Limits and scaling of the likelihood-ratio CUSUM: a doubled variance in resist thickness

Student: My spin-coated resist doubles its thickness variance. You promise a false-alarm bound e^h and a delay h/I. Where did the nanometres go?

Lecturer: Into a ratio. Take one reading x per wafer, independent and Gaussian, with known mean μ. The variance is σ₀² in control (density f₀) and rσ₀² after the change (density f₁), with r > 1. With y = (x − μ)²/σ₀² and natural logarithms, the score is

z = ln(f₁/f₀) = ½[(1 − 1/r)y − ln r].

The chart starts at W₀ = 0, updates Wₙ = max(0, Wₙ₋₁ + zₙ), and alarms at the first n = T with Wₙ ≥ h, where h > 0. Since y is dimensionless, the mean of T depends on h and r alone. A sampling interval τ turns wafers into time: delay time = τ × function(h, r).

Student: And I?

Lecturer: The mean of z under f₁. There y has mean r, so I = ½(r − 1 − ln r).

Student: Why should false alarms respect e^h? W keeps restarting.

Lecturer: Follow a sum that never restarts. Put Λ = f₁/f₀, R₀ = 0 and Rₙ = (1 + Rₙ₋₁)Λₙ. Under f₀, Λ has mean 1, so Rₙ − n is a martingale. Rₙ is also the sum over k of the products Λₖ…Λₙ, and at an alarm the largest product is exp(W_T) ≥ e^h. Stopping at the earlier of T and n gives

E₀[min(T, n)] = E₀[R at min(T, n)] ≥ e^h P₀(T ≤ n).

Let n → ∞. If T is finite with probability 1, then E₀T ≥ e^h; otherwise E₀T is infinite and the bound holds too.

Student: Now the delay. "Grows as h/I" could hide anything.

Lecturer: Then we bracket it. Let N be the mean of T when every reading follows f₁, counting the alarm wafer. A later change finds W ≥ 0, and a higher start cannot delay the alarm, so N is the worst case over starting values.

Let Sₙ be the plain sum of the scores, S₀ = 0. Since Wₙ ≥ Sₙ, the chart alarms no later than S crosses h. Wald's identity gives that crossing a mean time (h + mean overshoot)/I.

Student: The overshoot could be huge.

Lecturer: Under f₁, z = ½(r − 1)V − ½ ln r, where V is chi-square with one degree of freedom and density g(v) = e^(−v/2)/√(2πv). Because 1/√v decreases, P(V > u) ≤ 2g(u). Integrating once more, the mean excess of V over u, given V > u, is at most 2. The mean overshoot is therefore at most r − 1.

For the other side, Wₙ = Sₙ − min(S₀,…,Sₙ). Under f₁, exp(−Sₙ) is a positive martingale with mean 1, so Ville's inequality gives P(S ever falls to −x or below) ≤ e^(−x). The mean depth of the minimum is at most 1. Together:

h − 1 ≤ I·N ≤ h + r − 1.

At fixed r, N/(h/I) → 1 as h → ∞, and the correction to N lies between −1/I and (r − 1)/I.

Student: What if I set h tiny? Then h/I says I get an alarm in no time.

Lecturer: No alarm comes before the first wafer. Define the chance that one score misses the limit:

q(h) = P₁(z < h) = erf √[(2h + ln r)/(2(r − 1))].

For h → 0 at fixed r, a wafer leaves W strictly between 0 and h with probability of order h, and from there the remaining mean delay differs from N by order h. Hence N = 1 + qN + O(h²), so

N = 1/(1 − q(h)) + O(h²) = 1/(1 − q(0)) + h q′(0)/(1 − q(0))² + O(h²).

The plateau 1/(1 − q(0)) meets the line h/I at h = I/(1 − q(0)). For r = 2 that is h = 0.379, with a plateau of 2.47 wafers.

Student: Now make the change small instead.

Lecturer: Put ε = r − 1. Expanding the logarithm, I = ε²/4 − ε³/6 + …, so the first-order law becomes

h/I = (4h/ε²)(1 + 2ε/3 + …).

Halving a small ε therefore quadruples its leading term.

Student: Let me test that. At r = 1.1 and h = ln 1000, h/I is 2950 wafers. That exceeds your e^h of 1000. The chart cries wolf before it detects!

Lecturer: You compared a delay with a lower bound. Let r → 1 at fixed h. The score's mean tends to I under f₁ and to −I under f₀, to leading order, and its variance to 2I in both cases. Write N(w) for the mean time from W = w, and expand N(w) = 1 + E N(w + z) to second order:

after the change: I(N″ + N′) = −1
in control: I(N″ − N′) = −1

Restarting at zero gives N′(0) = 0, and the alarm gives N(h) = 0. The solutions at w = 0 are

delay: (h − 1 + e^(−h))/I
in-control mean: (e^h − h − 1)/I.

Both carry the same 1/I. At your r these limiting formulas give 2520 and 4.23 × 10⁵ wafers.

Student: So here a small h gives h²/(2I), not a plateau?

Lecturer: Yes, because r → 1 was taken first. The correction follows from the series: h²/(2I) × (1 − h/3 + …). At large h the delay is (h − 1)/I plus an exponentially small term. The two leading laws, h²/(2I) and h/I, cross at h = 2.

Student: And a huge change?

Lecturer: Then I = r/2 − (1 + ln r)/2, and h/I sinks towards zero while N cannot fall below 1. No alarm through wafer n requires n separate misses, so P₁(T > n) ≤ qⁿ, with equality at n = 1. Summing,

1 + q(h) ≤ N ≤ 1/(1 − q(h)).

For r → ∞ at fixed h, q → 0 and

N ≈ 1 + √[2(2h + ln r)/(πr)].

The laws h/I and 1 cross where I(r) = h. For h = ln 1000 that is r = 17.7.

The mean delay N, in wafers, is enclosed here between its bounds as r varies, with h = ln 1000 held fixed; at each r the tighter of the derived bounds is drawn on either side. For small changes h/I runs between them, but it drops below the lower bound even before it reaches one wafer at r = 17.7. The bounds themselves close in on one wafer from above.

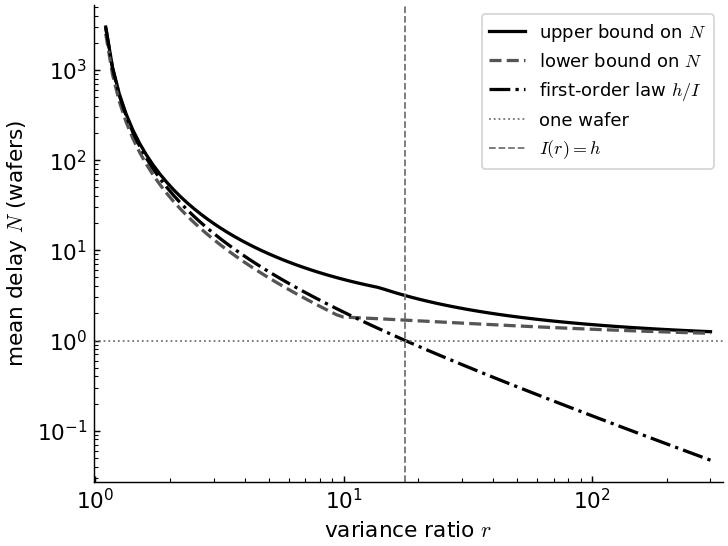

Student: Fine. My resist, please.

Lecturer: Set r = 2, ask for an in-control mean of at least 1000 wafers, and measure one wafer every 600 s. Then:

h = ln 1000 = 6.91
I = 0.153 per wafer
first-order delay h/I = 45.0 wafers, or 7.50 hours
bracket for N: 38.5 to 51.5 wafers

Student: That bracket is wide. Where inside it do I sit?

Lecturer: Divide the range from 0 to h into 100 states, round W to the nearest state, and solve the linear equations for the mean time to alarm. This discretised model gives a delay of 45 wafers, inside the bracket. Its in-control mean lies above 1000 wafers, as the bound demands.

Student: Could one wafer trip the alarm by itself?

Lecturer: From W = 0 it needs z ≥ h, which means

|x − μ| ≥ σ₀ √[(2h + ln r)/(1 − 1/r)].

With an assumed σ₀ of 2 nm, that is 10.8 nm. This is where the nanometres return: σ₀ sets the deviation in thickness, but leaves the wafer count unchanged.

Student: Suppose my manager wants ten times fewer false alarms.

Lecturer: Raise the guaranteed mean tenfold. Then h grows by ln 10, and the first-order delay grows by (ln 10)/I = 15.0 wafers. The guarantee multiplies; the delay adds.